\section*{Two-frequency elimination of series resistance and leakage}

A capacitance profile needs the capacitance $C$ of the junction itself. A leaky junction behind a series resistance presents an admittance in which $C$, the leakage and the resistance are mixed. This guide separates them using readings at two frequencies. At each stop marked \emph{Predict}, cover the lines below it and write down your answer before you go on.

\subsection*{1. Premises and conventions}

The junction is held at one dc bias and one temperature. The ac excitation is small enough for the response to be linear. The equivalent circuit is a capacitance $C>0$ in parallel with a leakage conductance $G\ge 0$, and this pair is in series with a resistance $R_s\ge 0$. All three elements have the same values at both measurement frequencies.

Time dependence is written $e^{j\omega t}$ with $\omega=2\pi f$, so a capacitance $C$ has the admittance $+j\omega C$. The frequencies $f_1$ and $f_2$ are positive and different. At frequency $f_i$ the meter reports the terminal admittance $Y_i$ as a parallel capacitance $C_i$ and a dissipation factor $D_i$:
\begin{equation}
Y_i=G_i+j\omega_i C_i,\qquad D_i=\frac{G_i}{\omega_i C_i}.
\label{eq:meter}
\end{equation}
A subscript 1 or 2 therefore marks a reading, while $C$ and $G$ without a subscript belong to the junction.

\subsection*{2. Separate the series resistance}

\textbf{Predict.} The circuit can be described by its admittance or by its impedance. In which description does $R_s$ stay out of one of the two parts, real or imaginary?

Impedances in series add, so the impedance is the better choice:
\begin{equation}
Z(\omega)=R_s+\frac{1}{G+j\omega C}.
\label{eq:z}
\end{equation}
Multiplying the numerator and denominator of the fraction by $G-j\omega C$ gives
\begin{equation}
Z(\omega)=R_s+\frac{G}{G^2+\omega^2C^2}
-j\,\frac{\omega C}{G^2+\omega^2C^2}.
\label{eq:zsplit}
\end{equation}
The resistance is a real number and appears in the real part. The imaginary part contains $C$ and $G$ but not $R_s$. Taking the imaginary part of the impedance thus removes the series resistance without any knowledge of its value.

\subsection*{3. Turn the readings into an impedance}

The imaginary part of $Z$ is negative, because $C$ and $\omega$ are positive. Since $Y=1/Z=Z^*/|Z|^2$, the imaginary part of $Y$ is positive. Hence $C_i>0$, and division by $C_i$ is allowed. With the definition of $D_i$, equation \eqref{eq:meter} becomes
\begin{equation}
Y_i=\omega_i C_i\,(D_i+j).
\end{equation}

\textbf{Predict.} Invert this expression. Which combination of $C_i$ and $D_i$ will stand in the imaginary part?

Multiplying the numerator and denominator of $1/Y_i$ by $D_i-j$ gives
\begin{equation}
Z_i=\frac{1}{Y_i}=\frac{D_i-j}{\omega_i C_i(1+D_i^2)}.
\label{eq:zmeas}
\end{equation}
The combination deserves its own symbol,
\begin{equation}
S_i=C_i\,(1+D_i^2),
\label{eq:s}
\end{equation}
because $\operatorname{Im}Z_i=-1/(\omega_iS_i)$. This is the reactance of a capacitance $S_i$ in a series equivalent circuit.

\subsection*{4. Remove the leakage}

The circuit and the meter describe the same impedance. Equating the imaginary parts of \eqref{eq:zsplit} and \eqref{eq:zmeas} gives
\begin{equation}
\frac{1}{\omega_iS_i}=\frac{\omega_i C}{G^2+\omega_i^2C^2}.
\end{equation}
Both sides are positive. Taking reciprocals and dividing by $\omega_i$ leads to
\begin{equation}
S_i=C+\frac{G^2}{\omega_i^2C}.
\label{eq:line}
\end{equation}
Plotted against $1/\omega^2$, the quantity $S$ is a straight line with intercept $C$ and slope $G^2/C$.

\textbf{Predict.} Two unknowns remain, and you have one such equation for each frequency. By what should you multiply each equation so that a subtraction removes $G$?

Multiplication by $\omega_i^2$ makes the leakage term the same at both frequencies:
\begin{equation}
\omega_i^2S_i=\omega_i^2C+\frac{G^2}{C}.
\end{equation}
Subtracting the equation for $i=2$ from that for $i=1$ cancels $G^2/C$:
\begin{equation}
\omega_1^2S_1-\omega_2^2S_2=(\omega_1^2-\omega_2^2)\,C.
\end{equation}
Since $f_1\ne f_2$ and both are positive, the bracket is not zero. The common factor $4\pi^2$ cancels, and inserting \eqref{eq:s} yields
\begin{equation}
C=\frac{f_1^2\,C_1(1+D_1^2)-f_2^2\,C_2(1+D_2^2)}{f_1^2-f_2^2}.
\label{eq:main}
\end{equation}
This is the junction capacitance, expressed entirely in readings. Exchanging the labels 1 and 2 reverses the sign of both numerator and denominator, so the order of the frequencies does not matter.

\subsection*{5. Recover the other two elements and check the circuit}

The difference of the two equations \eqref{eq:line} is
\begin{equation}
S_2-S_1=\frac{G^2}{C}\left(\frac{1}{\omega_2^2}-\frac{1}{\omega_1^2}\right)
=\frac{G^2}{C}\,\frac{\omega_1^2-\omega_2^2}{\omega_1^2\omega_2^2}.
\end{equation}
Solving for $G$ and taking the nonnegative root gives
\begin{equation}
G=\omega_1\omega_2\sqrt{\frac{C\,(S_2-S_1)}{\omega_1^2-\omega_2^2}}.
\label{eq:g}
\end{equation}

For the series resistance, equate the real parts of \eqref{eq:zsplit} and \eqref{eq:zmeas}. Equation \eqref{eq:line} also says that $G^2+\omega_i^2C^2=\omega_i^2CS_i$, so
\begin{equation}
R_s=\frac{D_i}{\omega_iS_i}-\frac{G}{\omega_i^2CS_i}
=\frac{1}{\omega_iS_i}\left(D_i-\frac{G}{\omega_iC}\right).
\label{eq:rs}
\end{equation}

\textbf{Predict.} There are four readings and three circuit elements. What can the spare reading tell you?

Equation \eqref{eq:rs} can be evaluated at $i=1$ and at $i=2$, and the circuit requires both results to be equal. Conversely, suppose that the readings give $C>0$, a real $G$ and one common $R_s\ge0$. The imaginary parts of both impedances are then reproduced through \eqref{eq:line}, and the real parts through \eqref{eq:rs}. The four readings are then compatible with the circuit. If the two values of $R_s$ disagree beyond the reading errors, at least one premise of section 1 fails.

\subsection*{6. Why agreement between two parallel readings is not enough}

\textbf{Predict.} Suppose $C_1$ and $C_2$ are nearly equal. Must they be close to $C$?

Write $y=G+j\omega C$ for the admittance of the junction. Equation \eqref{eq:z} gives $Y=y/(1+R_sy)$. Multiplying numerator and denominator by the complex conjugate of $1+R_sy$ gives
\begin{equation}
Y=\frac{y+R_s|y|^2}{|1+R_sy|^2}.
\end{equation}
The second term of the numerator is real, so the imaginary part of the numerator is $\omega C$. Division by $\omega$ gives the parallel reading
\begin{equation}
C_i=\frac{C}{(1+R_sG)^2+(\omega_iR_sC)^2}.
\label{eq:parallel}
\end{equation}
As $\omega_i\to0$ this tends to $C/(1+R_sG)^2$, which is less than $C$ whenever $R_s$ and $G$ are both positive. Two readings can therefore agree with each other because both lie near this limit, while both lie below $C$.

The denominator of \eqref{eq:parallel} is at least 1, and the last term of \eqref{eq:line} is not negative. Each frequency therefore brackets the answer:
\begin{equation}
C_i\le C\le S_i.
\label{eq:bracket}
\end{equation}

\subsection*{7. How reading errors propagate}

Let the readings carry small errors of magnitude at most $\delta C_i$ and $\delta D_i$. Differentiating \eqref{eq:s} gives the largest first-order error of $S_i$:
\begin{equation}
\delta S_i=(1+D_i^2)\,\delta C_i+2C_i|D_i|\,\delta D_i.
\end{equation}
Since \eqref{eq:main} is linear in $S_1$ and $S_2$, the worst combination of signs gives
\begin{equation}
\delta C=\frac{f_1^2\,\delta S_1+f_2^2\,\delta S_2}{|f_1^2-f_2^2|}.
\label{eq:err}
\end{equation}

\textbf{Predict.} What happens to this bound when the two frequencies are brought together?

For fixed nonzero reading errors the numerator stays positive while the denominator tends to zero, so the bound grows without limit. Separated frequencies keep the denominator away from zero.

\subsection*{8. Numerical illustration: a leaky InAs-rich InGaAs junction}

Consider a model of an InAs-rich InGaAs junction with high leakage, measured at one fixed reverse bias. The readings are set for this exercise:

\begin{center}
\begin{tabular}{cccc}
$i$ & $f_i$ (MHz) & $C_i$ (pF) & $D_i$ \\
\hline
1 & 1 & 83.95 & 0.6162 \\
2 & 0.5 & 85.87 & 0.9497
\end{tabular}
\end{center}

The parallel readings differ by 2.2\,\% of the larger one. \textbf{Predict.} Will the junction capacitance lie between them, below them or above them?

Equation \eqref{eq:s} gives $S_1=$ 115.8 pF and $S_2=$ 163.3 pF. With frequencies in MHz and capacitances in pF, equation \eqref{eq:main} becomes
\begin{equation}
C=\frac{1^2\times 115.8-0.5^2\times 163.3}{1^2-0.5^2}\ \mathrm{pF}
= 100.0\ \mathrm{pF}.
\end{equation}
The result lies above both parallel readings and below both series values, as \eqref{eq:bracket} requires. The reading at $f_1$ is 16.0\,\% below $C$, although the two parallel readings are much closer to each other.

Equation \eqref{eq:g} gives a leakage conductance of 0.250 mS. Equation \eqref{eq:rs} gives $R_s=$ 300 $\Omega$ from the first frequency and 300 $\Omega$ from the second. These values agree within 0.5\,\%, so the spare reading supports the circuit at that tolerance.

The parallel reading and the series value $S$ are compared with the junction capacitance $C$ over frequency in the figure, with $C=$ 100.0 pF, $G=$ 0.250 mS and $R_s=$ 300 $\Omega$ held fixed; the points mark the two measurement frequencies. Between these frequencies the parallel curve is nearly flat, yet it stays below $C$, while the series curve falls steeply towards $C$ from above.

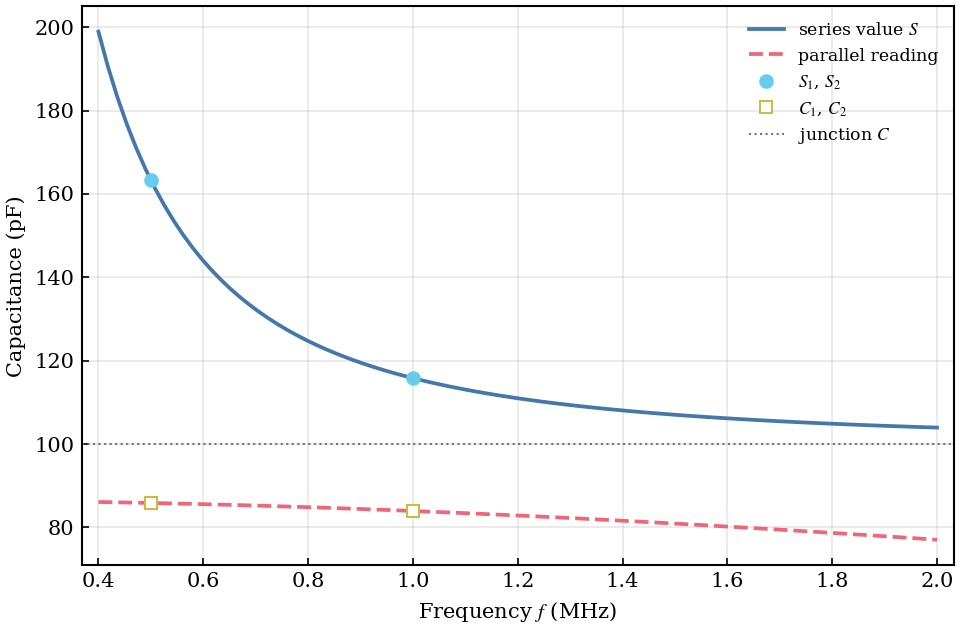

For the error bound, take an assumed relative error of 0.1\,\% in each $C_i$ and an assumed absolute error of 0.001 in each $D_i$. Equation \eqref{eq:err} then gives $\delta C=$ 0.40 pF, which is smaller than the difference between $C$ and either parallel reading.

To convert the capacitance into a depletion width, treat the depletion layer as a planar dielectric without fringing fields. Its capacitance is $C=\varepsilon_r\varepsilon_0A/W$, so
\begin{equation}
W=\frac{\varepsilon_r\varepsilon_0A}{C}.
\end{equation}
The model junction is a square with sides of 0.2 mm, and its assumed relative permittivity is $\varepsilon_r=$ 14.5. The corrected capacitance gives $W=$ 51.4 nm. Inserting the uncorrected reading $C_1$ instead would give 61.2 nm. The profile would then place this point too deep by the factor $C/C_1=$ 1.19.